Zero-temperature susceptibility of the large-N singlet

1. Model and conventions

One f level with total angular momentum j hybridises with a conduction band. The label m runs over −j, −j+1, …, j, so there are N = 2j+1 channels.

H = Σ_km ε_k c†_km c_km + Σ_m ε_m f†_m f_m + Σ_km V_k (f†_m c_km + c†_km f_m)

Premises:

(P1) The f shell holds no electron or one electron. This is the limit of infinite Coulomb repulsion U.

(P2) Without a field all ε_m equal ε_f. There is no crystal-field splitting.

(P3) The hybridisation conserves m, and V_k does not depend on m. Its phase is absorbed into c_km, so V_k is real.

(P4) Energies are counted from the Fermi level. The filled part of the band extends from −D to 0. There the product of V² and the density of states per channel, ρ, is constant, and Δ = πρV² > 0.

(P5) A magnetic flux density B acts on the f moment alone:

ε_m = ε_f − hm, h = gμ_B B.

The sign of m is chosen so that positive m lowers the energy for B > 0. The conduction states carry no Zeeman term.

(P6) Temperature is zero, and impurities are independent of one another.

With E(B) the ground-state energy, the moment and susceptibility per impurity are

M = −dE/dB, χ(0) = dM/dB at B = 0 = −d²E/dB² at B = 0.

Here χ is the moment per flux density, with unit J/T². Two abbreviations are used throughout:

Γ = NΔ/π, δ = ε_f − E at B = 0.

2. The variational space

Let |0⟩ be the filled Fermi sea without an f electron. Its energy is set to zero. Moving one electron from an occupied state k into the f level gives

|k,m⟩ = f†_m c_km |0⟩, ε_k ≤ 0.

These states are normalised and mutually orthogonal. Their matrix elements are

⟨0|H|0⟩ = 0
⟨k,m|H|0⟩ = V_k
⟨k,m|H|k,m⟩ = ε_m − ε_k.

Two different states |k,m⟩ and |k',m'⟩ are not coupled: hybridisation changes the number of f electrons by one, and both states contain one.

The trial state is

|ψ⟩ = A ( |0⟩ + Σ_km a_km |k,m⟩ ), sum over occupied k.

The large-N order motivates this choice. Let N grow at fixed Γ, so that V² is proportional to 1/N. The state |0⟩ couples to N channels, and the sum of V² over them stays finite. From |k,m⟩ hybridisation also leads to c†_qm c_km |0⟩ with an empty state q. In second order this shifts the energy of |k,m⟩ by

−Σ_q V_q² / (ε_q − ε_k − E).

For E < 0 and a finite upper band edge the sum is finite. It contains no sum over m, so it is of order 1/N. The trial space drops this process. All results below are those of the trial space.

3. The energy equation

Projecting H|ψ⟩ = E|ψ⟩ on |k,m⟩ gives

V_k + (ε_m − ε_k) a_km = E a_km,

a_km = −V_k / (ε_m − ε_k − E). (1)

Projecting on |0⟩ gives E = Σ_km V_k a_km, hence

E = −Σ_km V_k² / (ε_m − ε_k − E). (2)

Write t = −ε_k for the hole energy. By (P4) the sum over k becomes an integral with weight ρV² = Δ/π:

Σ_k V_k² / (x − ε_k) → (Δ/π) ∫₀^D dt/(x+t) = (Δ/π) ln(1 + D/x) ≡ G(x), x > 0.

Equation (2) is then

E = −Σ_m G(ε_m − E). (3)

4. There is one root below the continuum

The energies ε_m − ε_k of the states |k,m⟩ start at the edge ε_f − |h|j. Below the edge every argument of G in (3) is positive. Define

w(x) = −dG/dx = (Δ/π) [1/x − 1/(x+D)] > 0. (4)

The function E + Σ_m G(ε_m − E) has the slope 1 + Σ_m w(ε_m − E) > 0 with respect to E. It tends to −∞ for E → −∞ and to +∞ at the edge. It therefore has one zero below the edge.

An eigenstate without a |0⟩ component would need (ε_m − ε_k − E) a_km = 0 for all k and m. Its energy would lie at or above the edge. The root of (3) is thus the ground state of the trial space. Since G > 0, its energy is negative, as the counting in section 2 required.

5. The singlet at zero field

For h = 0 the amplitudes (1) do not depend on m, and

|ψ⟩ = A ( |0⟩ + Σ_k a_k Σ_m f†_m c_km |0⟩ ).

The operator Σ_m f†_m c_km is unchanged when the same unitary matrix rotates the f and the conduction channels. The Fermi sea, filled equally in all channels, is unchanged up to a phase. Under rotations generated by the total angular momentum this phase is absent, because the generators have zero trace. The state is therefore a singlet.

With ε_f − E = δ, equation (3) becomes

δ − ε_f = Γ ln(1 + D/δ). (5)

The edge of the continuum is at ε_f = E + δ. So δ is the energy by which the singlet lies below it.

6. The f occupation

The weight of channel m relative to |0⟩ is Σ_k a_km². From (1) and (P4),

Σ_k a_km² = (Δ/π) ∫₀^D dt/(ε_m − E + t)² = w(ε_m − E). (6)

This is the same w as in (4). Normalisation gives the occupation of each channel:

n_m = w(ε_m − E) / [1 + Σ_m' w(ε_m' − E)]. (7)

At zero field the total occupation is

n_f = N w(δ) / [1 + N w(δ)]. (8)

Equivalently,

n_f/(1 − n_f) = N w(δ) = Γ D / [δ(δ + D)]. (9)

The Hellmann–Feynman theorem gives the same result. Differentiating (3) with respect to ε_f at h = 0 yields

dE/dε_f = N w(δ) (1 − dE/dε_f),

so dE/dε_f = N w/(1 + N w) = n_f.

7. The energy to second order in the field

Reversing h and relabelling m → −m leaves (3) unchanged. Because the root is unique, E is an even function of h. The slope found in section 4 is not zero, so the implicit-function theorem allows the expansion

E(h) = E(0) − ½κh² + O(h⁴). (10)

Hence ε_m − E = δ − hm + ½κh² + O(h⁴). Expand G about δ, with G' = −w and G'' = −w':

G(ε_m − E) = G(δ) − w(δ)(½κh² − hm) + ½G''(δ)h²m² + O(h³).

Sum over m. The linear term vanishes because Σ_m m = 0. For the quadratic term, rotational symmetry gives J_x², J_y² and J_z² equal traces in the multiplet, while their sum is j(j+1) times the unit matrix. Therefore

Σ_m m² = N j(j+1)/3. (11)

Insert these sums into (3) and compare the coefficients of h²:

−½κ = ½N w(δ)κ − ½G''(δ) N j(j+1)/3.

The first term on the right arises because the ground-state energy itself moves. Collecting the terms in κ gives

κ = [j(j+1)/3] N G''(δ) / [1 + N w(δ)]. (12)

The second derivative factorises as a difference of squares:

G''(δ) = (Δ/π) [1/δ² − 1/(δ+D)²] = w(δ) [1/δ + 1/(δ+D)]. (13)

With (8), equation (12) becomes

κ = [j(j+1)/3] n_f [1/δ + 1/(δ+D)]. (14)

Since h = gμ_B B, the second derivative of (10) gives χ(0) = (gμ_B)²κ:

χ(0) = (gμ_B)² [j(j+1)/3] n_f [1/δ + 1/(δ+D)]. (15)

Equation (15) holds in the trial space for any ratio δ/D.

8. The limit δ ≪ D

In this limit 1/(δ+D) is dropped against 1/δ:

χ(0) = (gμ_B)² j(j+1) n_f / (3δ). (16)

In the same limit (9) reads

n_f/(1 − n_f) = Γ/δ, so δ = Γ(1 − n_f)/n_f = NΔ(1 − n_f)/(π n_f). (17)

Substituting (17) in (16) eliminates δ:

χ(0) = (gμ_B)² j(j+1) π n_f² / [3NΔ(1 − n_f)]. (18)

This is the required result. It expresses the response by the f occupation and the hybridisation width.

The two limiting forms can be compared with (15) at finite D. If n_f is taken from (8), then (9) turns the right-hand side of (18) into

(gμ_B)² [j(j+1)/3] n_f [1/δ − 1/(δ+D)].

The bracket has 1/δ + 1/(δ+D) in (15), 1/δ in (16), and 1/δ − 1/(δ+D) in (18). Hence (15) gives the largest value and (18) the smallest. Relative to (16), the other two deviate by δ/(δ+D), upwards and downwards.

9. A second route: the magnetisation

The Hellmann–Feynman theorem gives

M = −dE/dB = gμ_B Σ_m m n_m. (19)

To first order in h the energy E stays fixed, because its expansion starts with h². Thus

w(ε_m − E) = w(δ − hm) = w(δ) − hm w'(δ) = w(δ) + hm G''(δ).

The denominator of (7) has no linear correction, since Σ_m m = 0. Therefore

Σ_m m n_m = h Σ_m m² G''(δ) / [1 + N w(δ)] = κh,

with the κ of (12). Hence M = (gμ_B)²κB, in agreement with (15).

This route shows the mechanism. The field transfers f weight from channels with negative m to channels with positive m, while n_f keeps its value to first order. The response is finite because a change of level energy by hm is compared with δ.

10. Consequences

(a) Singlet against free moment. Curie's law for an isolated moment with one f electron, valid for |h|j ≪ k_B T, reads

χ_C = (gμ_B)² j(j+1) / (3k_B T).

Equating it to (16) defines a temperature

T* = δ/(k_B n_f). (20)

The singlet at zero temperature thus responds like a free moment at T*.

(b) Local-moment limit. Let −ε_f/Γ → ∞ at fixed Γ and D. Equation (5) requires ln(1 + D/δ) > −ε_f/Γ, so δ → 0. Solving (5) for the prefactor gives

δ = D exp(ε_f/Γ) · (1 + δ/D) exp(−δ/Γ).

The last two factors tend to 1. Hence δ → D exp[πε_f/(NΔ)], and n_f → 1 by (9). The susceptibility becomes

χ(0) → (gμ_B)² [j(j+1)/(3D)] exp[−πε_f/(NΔ)]. (21)

It grows exponentially as the f level is lowered. In (18) the same growth appears through the factor 1/(1 − n_f).

(c) Spin against charge response. Let χ_c = −dn_f/dε_f at zero field. For δ ≪ D equation (17) gives n_f = Γ/(Γ + δ). Since δ = ε_f − E and dE/dε_f = n_f, the derivative dδ/dε_f equals 1 − n_f. Thus

χ_c = [Γ/(Γ + δ)²] (1 − n_f) = n_f²(1 − n_f)/Γ. (22)

Dividing κ from (18) by this expression gives

κ/χ_c = [j(j+1)/3] / (1 − n_f)². (23)

As n_f approaches 1, the charge response vanishes like 1 − n_f, while the spin response diverges like 1/(1 − n_f).

11. Illustration: a model of dilute Ce in LaPd₃

The Ce impurity is represented by the model above, with the f shell either empty or holding one electron. For the electron, the assumed quantum numbers are l = 3, s = 0.5 and j = 2.5, so N = 6. The Landé formula with spin factor 2 gives

g = 1 + [j(j+1) + s(s+1) − l(l+1)]/[2j(j+1)] = 6/7.

The remaining parameters are also assumed: D = 6 eV, Δ = 0.1 eV and ε_f = −1 eV. The numbers that follow belong to this model.

Step 1. The hybridisation scale is Γ = NΔ/π = 0.191 eV.

Step 2. The root of (5) is δ = 27.7 meV. It is smaller than D/100, so the condition δ ≪ D is met.

Step 3. Equation (8) gives n_f = 0.873.

Step 4. The molar susceptibility in SI units is μ₀N_Aχ(0), per mole of impurities. The three forms give:

Equation (15), finite D: 2.751 × 10⁻⁸ m³/mol
Equation (16), with δ: 2.738 × 10⁻⁸ m³/mol
Equation (18), with n_f: 2.726 × 10⁻⁸ m³/mol

Their order is the one derived in section 8. The relative distance of the outer two from the middle one is δ/(δ+D) = 0.00460.

Step 5. At B = 1 T the largest Zeeman shift, gμ_B B j = 0.124 meV, is less than δ/100. The linear response M = χ(0)B with (16) gives a moment of 0.00390 μ_B per impurity.

Step 6. Equation (20) gives T* = 369 K. At zero temperature the model singlet has the susceptibility that Curie's law assigns to a free j = 5/2 moment at this temperature.

Equation (15) is compared with its local-moment limit (21) as ε_f varies, with D = 6 eV, Δ = 0.1 eV and j = 5/2 held fixed. For a deep f level the two curves nearly coincide, and the susceptibility grows exponentially as the level is lowered. Towards the Fermi level they separate, and the limit falls below (15).

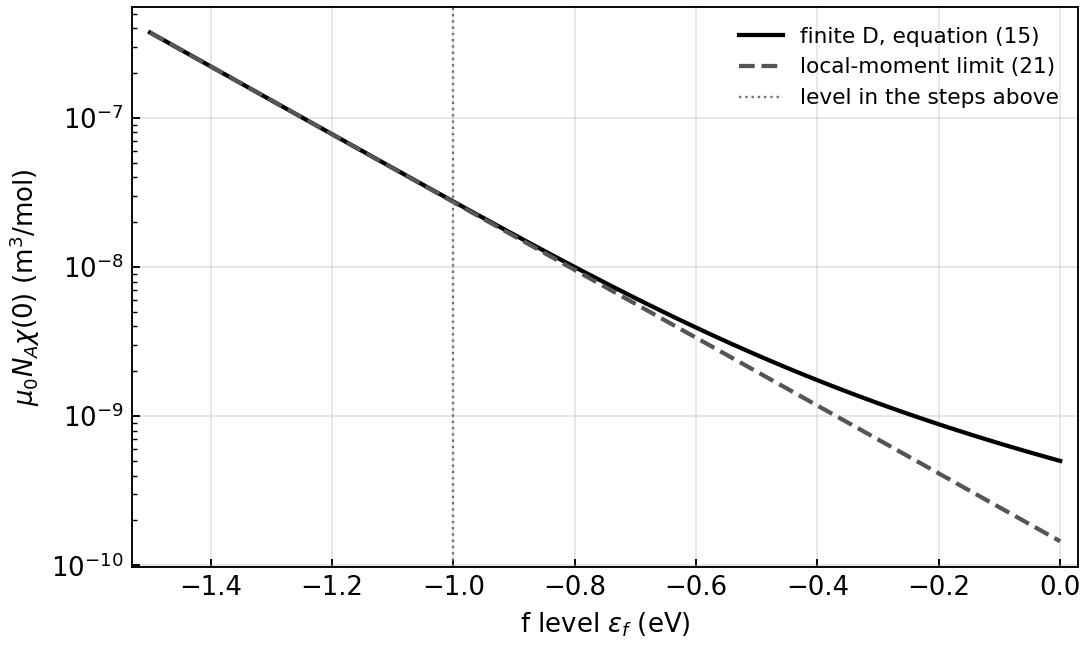

